# Nordheim's rule and the next order in an alloy

In a disordered metallic alloy such as Cu–Au, Nordheim's rule makes the residual resistivity proportional to $x(1-x)$, the same at 20 and 80 percent. Now take a semiconductor alloy modelled on GaN, with Al (B) replacing a fraction $x$ of the Ga (A), and an electron near the bottom of its conduction band. The vertical sticks below show how far each site's level lies from the mean.

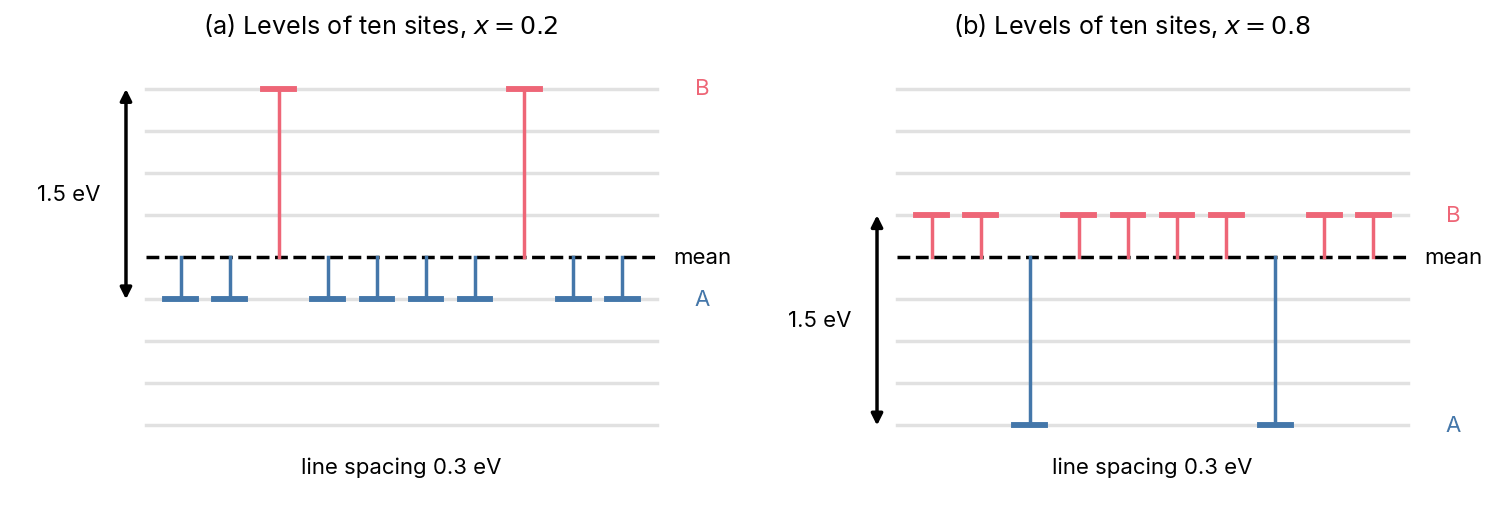

**What carries over.** Measure each stick in line spacings, square it, and average over the ten sites. Both panels give 4, so the mean square is $\kappa_2 = 4\times(0.3\ \text{eV})^2 = 0.36\ \text{eV}^2$. To second order in the level difference, the scattering rate is proportional to $\kappa_2$, and Nordheim's symmetry survives.

**What changes.** Average the cubes instead, counting sticks below the mean as negative. The two long sticks now outweigh the eight short ones, and the results are $+12$ in (a) and $-12$ in (b), or $\kappa_3 = \pm 0.324\ \text{eV}^3$. To third order the rate is proportional to

$$\kappa_2\left[1 + 2\,\frac{\kappa_3}{\kappa_2}\,\mathrm{Re}\,F\right],$$

where $F$ is the on-site Green function of the average crystal. Near the lower band edge almost all states lie higher in energy, which makes $\mathrm{Re}\,F$ negative. A simple cubic model band with rough GaN values gives $-0.13\ \text{eV}^{-1}$.

The sign has a direct meaning. The rare atoms in (a) repel the electron, so its wave avoids them and scatters less. Those in (b) attract it, and the wave gathers where the scattering happens.

**Estimate the rates.** With $\kappa_3/\kappa_2 = \pm 0.9\ \text{eV}$, the bracket is about 0.77 in (a) and 1.23 in (b). At equal kinetic energy above each alloy's own band edge, the Al-rich alloy therefore scatters about 1.6 times as fast.

This ratio assumes the same effective mass at both compositions. In real AlGaN the mass rises with Al content, which also speeds up scattering, so a measured ratio would mix the two effects.